# How much of the true ground state does a variational trial function contain?

The variational principle tells me that $\eta=\langle\phi|H|\phi\rangle$ is not below the ground-state energy $E_0$, but I want a statement about the wave function itself. For a normalised $\phi$ with $\eta<E_1$ and energy variance $\sigma^2$, I would like to prove

$$|\langle\psi_0|\phi\rangle|^2\ge\frac{E_1-\eta}{E_1-E_0}\qquad\text{and}\qquad|\langle\psi_0|\phi\rangle|^2\ge1-\frac{\sigma^2}{(E_1-\eta)^2}.$$

What has to be assumed, and which of the two is stronger? I also want to apply them to H⁻ with Chandrasekhar's open-shell function $e^{-ar_1-br_2}+e^{-br_1-ar_2}$. What is $E_1$ in that case, and what do I put in for $E_0$, which I do not know?

---

## Answer

Both inequalities follow from treating $\phi$ as a probability distribution over the spectrum of $H$. The first, Eckart's bound, is at least as strong as the second, and it stays true when $E_0$ is replaced by a lower bound. For H⁻ such a lower bound can be obtained from a $2\times2$ matrix.

### 1. Premises and notation

1. $H$ is self-adjoint and bounded below. The bottom of its spectrum, $E_0$, is a non-degenerate eigenvalue with normalised eigenvector $\psi_0$.
2. The rest of the spectrum has infimum $E_1>E_0$. This number may be an eigenvalue or the edge of a continuum.
3. The trial function $\phi$ is normalised and has a finite mean energy $\eta<E_1$.
4. Wherever the variance appears, $\phi$ lies in the domain of $H$, and $\sigma^2=\|(H-\eta)\phi\|^2=\|H\phi\|^2-\eta^2$.

Write

$$S=|\langle\psi_0|\phi\rangle|^2,\qquad \Delta=E_1-\eta>0 .$$

By the spectral theorem, $\phi$ defines a probability measure $\mu$ on the spectrum such that the expectation value of a function $g(H)$ is $\int g(E)\,d\mu(E)$. For a discrete spectrum, $\mu$ puts the weight $|\langle\psi_n|\phi\rangle|^2$ at each $E_n$, and the integral is a sum.

By premises 1 and 2, $\mu$ has weight $S$ at $E_0$, no weight between $E_0$ and $E_1$, and the remaining weight $1-S$ on $[E_1,\infty)$. Hence

$$\langle g(H)\rangle=S\,g(E_0)+\int_{[E_1,\infty)}g(E)\,d\mu(E).\tag{1}$$

The choice $g=E-E_0$ makes the first term zero and the integrand positive, which gives the variational principle $\eta\ge E_0$. The overlap bounds come from other choices of $g$.

### 2. Eckart's bound

Take $g=E_1-E$. The left side of (1) is then $E_1-\eta$, so

$$E_1-\eta=S\,(E_1-E_0)-\int_{[E_1,\infty)}(E-E_1)\,d\mu .$$

Divide by the positive number $E_1-E_0$ and solve for $S$:

$$S=\frac{E_1-\eta}{E_1-E_0}+\frac{1}{E_1-E_0}\int_{[E_1,\infty)}(E-E_1)\,d\mu .\tag{2}$$

The integrand is non-negative on the range of integration. Dropping the integral therefore gives

$$\boxed{\;S\ge\frac{E_1-\eta}{E_1-E_0}\;}\tag{3}$$

or, equivalently, $1-S\le(\eta-E_0)/(E_1-E_0)$. The weight outside the ground state is at most the energy error divided by the gap. Premise 3 is what makes the right side of (3) positive.

Equation (2) also identifies what was discarded. Equality holds in (3) if and only if $\mu$ has no weight above $E_1$, that is, when the part of $\phi$ orthogonal to $\psi_0$ vanishes or is an eigenvector with eigenvalue $E_1$.

**When the energies are unknown.** Consider $F(x,y)=(y-\eta)/(y-x)$ for $x\le\eta<y$. Its derivatives are

$$\frac{\partial F}{\partial x}=\frac{y-\eta}{(y-x)^2}>0,\qquad\frac{\partial F}{\partial y}=\frac{\eta-x}{(y-x)^2}\ge0 .$$

Lowering either argument within this region cannot raise $F$. For numbers $L_0\le E_0$ and $\eta<L_1\le E_1$, it follows from (3) that

$$S\ge\frac{L_1-\eta}{L_1-L_0}.\tag{4}$$

Both replacements must be *lower* bounds. A variational estimate of $E_0$ lies on the wrong side: inserting $\eta$ itself for $E_0$ would give $S\ge1$, which is false unless $\phi$ is a multiple of $\psi_0$.

### 3. The bounds with the variance

Take $g=(E-\eta+y)^2$ with a free parameter $y\ge0$. Because $\langle H-\eta\rangle=0$, the cross term drops out and the left side of (1) is $\sigma^2+y^2$.

On the right side the ground-state term is non-negative. For $E\ge E_1$ we have $E-\eta+y\ge\Delta+y>0$, and squaring preserves this inequality because both sides are positive. The integral is thus at least $(\Delta+y)^2(1-S)$, so that

$$1-S\le\frac{\sigma^2+y^2}{(\Delta+y)^2}.$$

Setting $y=0$ gives your second inequality,

$$\boxed{\;S\ge1-\frac{\sigma^2}{(E_1-\eta)^2}\;}\tag{5}$$

It does not contain $E_0$, and its right side is positive when $\sigma<\Delta$.

We can do better by optimising $y$. The derivative

$$\frac{d}{dy}\,\frac{\sigma^2+y^2}{(\Delta+y)^2}=\frac{2\,(y\Delta-\sigma^2)}{(\Delta+y)^3}$$

changes from negative to positive at $y=\sigma^2/\Delta$. The minimum there is $\sigma^2/(\Delta^2+\sigma^2)$, and therefore

$$S\ge\frac{\Delta^2}{\Delta^2+\sigma^2}.\tag{6}$$

This bound is positive for any finite variance. The right sides of (5) and (6) do not decrease as $\Delta$ grows, so $E_1$ may again be replaced by $L_1$.

### 4. Which bound is stronger?

Take $g=(E-E_0)(E-E_1)$. It vanishes at $E_0$ and is non-negative on $[E_1,\infty)$, so its expectation value is non-negative. With $\langle H^2\rangle=\sigma^2+\eta^2$ this reads

$$\sigma^2-(\eta-E_0)\,\Delta\ge0,$$

which rearranges to Temple's inequality,

$$E_0\ge L_T=\eta-\frac{\sigma^2}{\Delta}.\tag{7}$$

Now use $L_0=L_T$ and $L_1=E_1$ in (4). The denominator becomes $\Delta+\sigma^2/\Delta$, and the result is (6). So **the optimised variance bound is Eckart's bound with Temple's lower bound inserted for $E_0$.** Moreover, the right side of (6) exceeds that of (5) by $\sigma^4/[\Delta^2(\Delta^2+\sigma^2)]\ge0$. Altogether,

$$S\;\ge\;\frac{E_1-\eta}{E_1-E_0}\;\ge\;\frac{\Delta^2}{\Delta^2+\sigma^2}\;\ge\;1-\frac{\sigma^2}{\Delta^2}.$$

Neither (3) nor (6) can be improved without further information. To see this, take a two-level system with gap $G=E_1-E_0$ and $\phi=\sqrt S\,\psi_0+\sqrt{1-S}\,\psi_1$. Then $\Delta=SG$ and $\sigma^2=S(1-S)G^2$, and the right sides of (3) and (6) both equal $S$.

### 5. Illustration: H⁻ with the Chandrasekhar function

The model is two non-relativistic electrons and a fixed point nucleus of unit charge. In atomic units (energies in hartree, lengths in bohr),

$$H=H_0+\frac1{r_{12}},\qquad H_0=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac1{r_1}-\frac1{r_2}.$$

The spins form a singlet, so spatial functions are symmetric under exchange.

Two theorems about this Hamiltonian fix $E_1$. By the Hunziker–van Winter–Zhislin theorem, its essential spectrum is $[-\tfrac12,\infty)$, beginning at the energy of a hydrogen atom and a free electron at rest. By Hill's theorem, the spectrum below $-\tfrac12$ consists of a single non-degenerate eigenvalue. Premises 1 and 2 therefore hold with the continuum edge

$$E_1=-\tfrac12 .$$

**The trial function.** Let $f=(ab)^{3/2}\pi^{-1}e^{-ar_1-br_2}$, and let a tilde denote exchange of the electrons. The normalised Chandrasekhar function is

$$\phi=\frac{f+\tilde f}{\sqrt{2(1+s)}},\qquad s=\langle f|\tilde f\rangle=\left[\frac{4ab}{(a+b)^2}\right]^3 .$$

From $\nabla^2e^{-ar}=(a^2-2a/r)\,e^{-ar}$ we get $Hf=(\varepsilon+w)f$, where

$$\varepsilon=-\frac{a^2+b^2}{2},\qquad w=\frac p{r_1}+\frac q{r_2}+\frac1{r_{12}},\qquad p=a-1,\quad q=b-1 .$$

A $1/r$ singularity is square integrable in three dimensions, so $H\phi$ has a finite norm and premise 4 holds.

Let $\langle\cdots\rangle_{\alpha\beta}$ be the average over the normalised density $\alpha^3\beta^3e^{-\alpha r_1-\beta r_2}/(64\pi^2)$. The product $f^2$ is this density with $(\alpha,\beta)=(2a,2b)$, labelled $d$ for direct. The product $f\tilde f$ is $s$ times the density with $\alpha=\beta=k=a+b$, labelled $x$ for exchange. The first two moments of $H-\varepsilon$ are then

$$m_1=\frac{\langle w\rangle_d+s\langle w\rangle_x}{1+s},\qquad m_2=\frac{\langle w^2\rangle_d+s\langle w\tilde w\rangle_x}{1+s},$$

and, since a constant shift leaves the variance unchanged,

$$\eta=\varepsilon+m_1,\qquad\sigma^2=m_2-m_1^2 .\tag{8}$$

**The integrals.** The one-electron averages are $\langle1/r_1\rangle=\alpha/2$ and $\langle1/r_1^2\rangle=\alpha^2/2$, and likewise with $\beta$ for $r_2$. Those containing $r_{12}$ follow from

$$\Gamma=\frac1{(4\pi)^2}\int\frac{e^{-\alpha r_1-\beta r_2-\gamma r_{12}}}{r_1r_2r_{12}}\,d^3r_1\,d^3r_2=\frac1{(\alpha+\beta)(\alpha+\gamma)(\beta+\gamma)} .$$

To evaluate it, use the volume element $8\pi^2r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}$ and substitute $r_1=u_2+u_3$, $r_2=u_1+u_3$, $r_{12}=u_1+u_2$. The Jacobian is 2, and each $u_i$ runs independently from 0 to $\infty$, which leaves three elementary exponential integrals.

The operators $-\partial_\alpha$, $-\partial_\beta$ and $-\partial_\gamma$ insert factors $r_1$, $r_2$ and $r_{12}$ under the integral. Integration over $\gamma$ inserts $1/r_{12}$, and $\int_0^\infty\Gamma\,d\gamma=\ln(\alpha/\beta)/(\alpha^2-\beta^2)$. Applying these operations, setting any remaining $\gamma$ to zero and multiplying by the normalisation $\alpha^3\beta^3/4$ gives

$$C(\alpha,\beta)=\Big\langle\frac1{r_{12}}\Big\rangle=\frac{\alpha\beta(\alpha^2+3\alpha\beta+\beta^2)}{2(\alpha+\beta)^3},$$

$$A(\alpha,\beta)=\Big\langle\frac1{r_1r_{12}}\Big\rangle=\frac{\alpha^2\beta(\alpha+2\beta)}{4(\alpha+\beta)^2},$$

$$Q(\alpha,\beta)=\Big\langle\frac1{r_{12}^2}\Big\rangle=\frac{\alpha^2\beta^2(\alpha^2+\beta^2)}{2(\alpha^2-\beta^2)^2}-\frac{2\alpha^4\beta^4\ln(\alpha/\beta)}{(\alpha^2-\beta^2)^3}.$$

For $\alpha,\beta\to k$ these become $\frac5{16}k$, $\frac3{16}k^2$ and $\frac16k^2$. Multiplying out $w^2$ and $w\tilde w$, we find

$$\langle w\rangle_d=pa+qb+C(2a,2b),\qquad\langle w\rangle_x=k\left[\frac{p+q}2+\frac5{16}\right],$$

$$\langle w^2\rangle_d=2p^2a^2+2q^2b^2+2pq\,ab+2pA(2a,2b)+2qA(2b,2a)+Q(2a,2b),$$

$$\langle w\tilde w\rangle_x=k^2\left[pq+\frac{p^2+q^2}4+\frac{3(p+q)}8+\frac16\right].$$

Take the assumed exponents $a$ = 1.04 and $b$ = 0.28. Then $s$ = 0.2988, and (8) gives

- $\eta$ = -0.51330 hartree,
- $\Delta$ = 0.01330 hartree,
- $\sigma^2$ = 0.0407 hartree².

Since $\eta<-\tfrac12$, premise 3 holds.

**A lower bound on $E_0$.** The exchange-symmetric, rotationally invariant functions form a subspace that is invariant under both $H$ and $H_0$. It contains $\phi$, so $H$ has spectrum below $-\tfrac12$ in this subspace, and by Hill's theorem $\psi_0$ belongs to it.

In this subspace the spectrum of $H_0$ below $-\tfrac12$ consists of the hydrogenic $1s\,ns$ levels $-\tfrac12-1/(2n^2)$, that is $-1,\,-\tfrac58,\,-\tfrac59,\dots$ The two lowest normalised eigenfunctions are

$$\chi_1=\frac{e^{-r_1-r_2}}{\pi},\qquad\chi_2=\frac1{4\pi}\left[\Big(1-\frac{r_2}2\Big)e^{-r_1-r_2/2}+\Big(1-\frac{r_1}2\Big)e^{-r_2-r_1/2}\right].$$

Put $v_i=\langle\chi_i|\psi_0\rangle$. The part of $\psi_0$ orthogonal to both functions has weight $1-v^\dagger v$, and on it $H_0\ge-\tfrac59$. Thus

$$\langle\psi_0|H_0|\psi_0\rangle\ge-|v_1|^2-\tfrac58|v_2|^2-\tfrac59\,(1-v^\dagger v).$$

For the repulsion, define $B_{ij}=\langle\chi_i|r_{12}|\chi_j\rangle$, a positive definite matrix because $r_{12}>0$ almost everywhere. For any coefficients $c_1,c_2$,

$$0\le\Big\|r_{12}^{-1/2}\psi_0-r_{12}^{1/2}\sum_ic_i\chi_i\Big\|^2=\langle\psi_0|r_{12}^{-1}|\psi_0\rangle-2\,\mathrm{Re}\,c^\dagger v+c^\dagger Bc .$$

The choice $c=B^{-1}v$ gives $\langle\psi_0|r_{12}^{-1}|\psi_0\rangle\ge v^\dagger B^{-1}v$. Adding the two estimates,

$$E_0\ge v^\dagger Mv-\tfrac59\,(1-v^\dagger v),\qquad M=\mathrm{diag}\big(-1,-\tfrac58\big)+B^{-1}.$$

Let $\lambda$ be the lower eigenvalue of $M$. Since $v^\dagger Mv\ge\lambda\,v^\dagger v$ and $0\le v^\dagger v\le1$, the unknown $v$ drops out:

$$E_0\ge\min\big(\lambda,-\tfrac59\big).\tag{9}$$

The entries of $B$ come from

$$K(\alpha,\beta)=\partial_\alpha\partial_\beta\partial_\gamma^2\Gamma\Big|_{\gamma=0}=\frac4{\alpha^3\beta^3}\left[\frac3\alpha+\frac3\beta-\frac3{\alpha+\beta}-\frac{\alpha\beta}{(\alpha+\beta)^3}\right].$$

The operator $D_\alpha=1+\tfrac12\partial_\alpha$ inserts the factor $1-r_1/2$, and $D_\beta=1+\tfrac12\partial_\beta$ inserts $1-r_2/2$. Therefore

$$B_{11}=2^4K(2,2),\qquad B_{12}=2^3(D_\beta K)\big(2,\tfrac32\big),$$

$$B_{22}=2\,(D_\beta^2K)(2,1)+2\,(D_\alpha D_\beta K)\big(\tfrac32,\tfrac32\big).$$

The values are $B_{11}$ = 2.1875, $B_{12}=B_{21}$ = -0.6371 and $B_{22}$ = 6.1705 bohr. They give $\lambda$ = -0.5535 hartree, which is above $-\tfrac59$. By (9) we may take $L_0=-\tfrac59$, and with $L_1=E_1=-\tfrac12$ the denominator of (4) is $\tfrac1{18}$.

**The three bounds.**

| Inequality | Right side | Lower bound on $S$ |
|---|---|---|
| Variance bound (5) | $1-\sigma^2/\Delta^2$ | -229 |
| Optimised variance bound (6) | $\Delta^2/(\Delta^2+\sigma^2)$ | 0.0043 |
| Eckart bound (4) with $L_0=-\tfrac59$ | $18\,\Delta$ | 0.239 |

Here $\sigma/\Delta$ = 15.2 exceeds 1, so (5) is negative and carries no information. Bound (6) is positive, but it amounts to using Temple's value $L_T$ = -3.57 hartree for $E_0$, which lies below $-\tfrac59$. Eckart's bound with (9) is therefore the strongest of the three. For this Hamiltonian and these exponents, it shows that the Chandrasekhar function has a ground-state weight $|\langle\psi_0|\phi\rangle|^2$ of at least **0.239**.

The plot below shows the bounds (4) and (6) on a logarithmic scale as $b$ varies at fixed $a$ = 1.04, over a range in which $\eta<-\tfrac12$. Eckart's bound, $18\,\Delta$, is largest where the mean energy is lowest, close to the assumed $b$ = 0.28, and it exceeds the optimised variance bound by more than an order of magnitude throughout. Both bounds fall off towards either end, where $\eta$ approaches the continuum edge $E_1$.

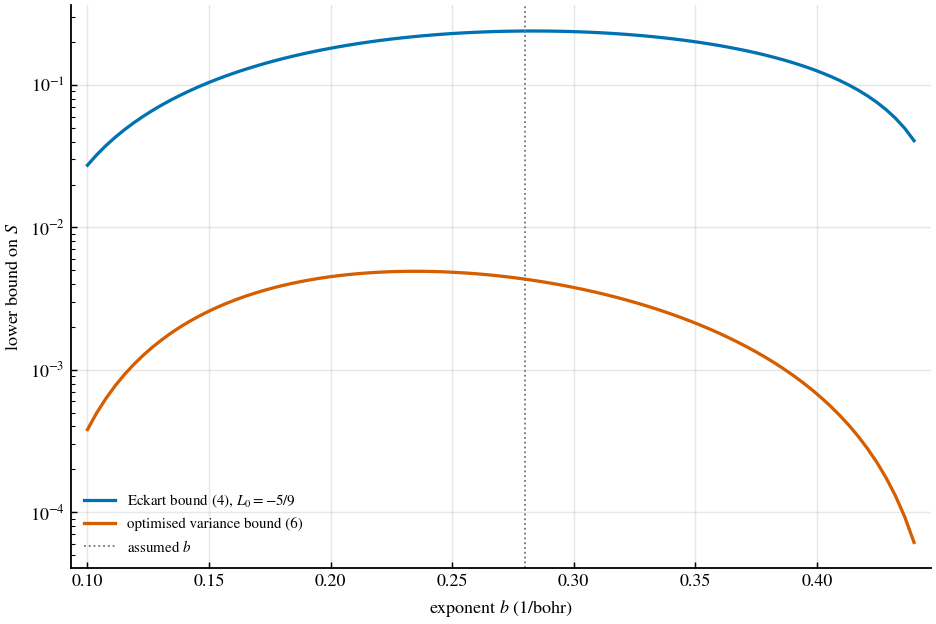

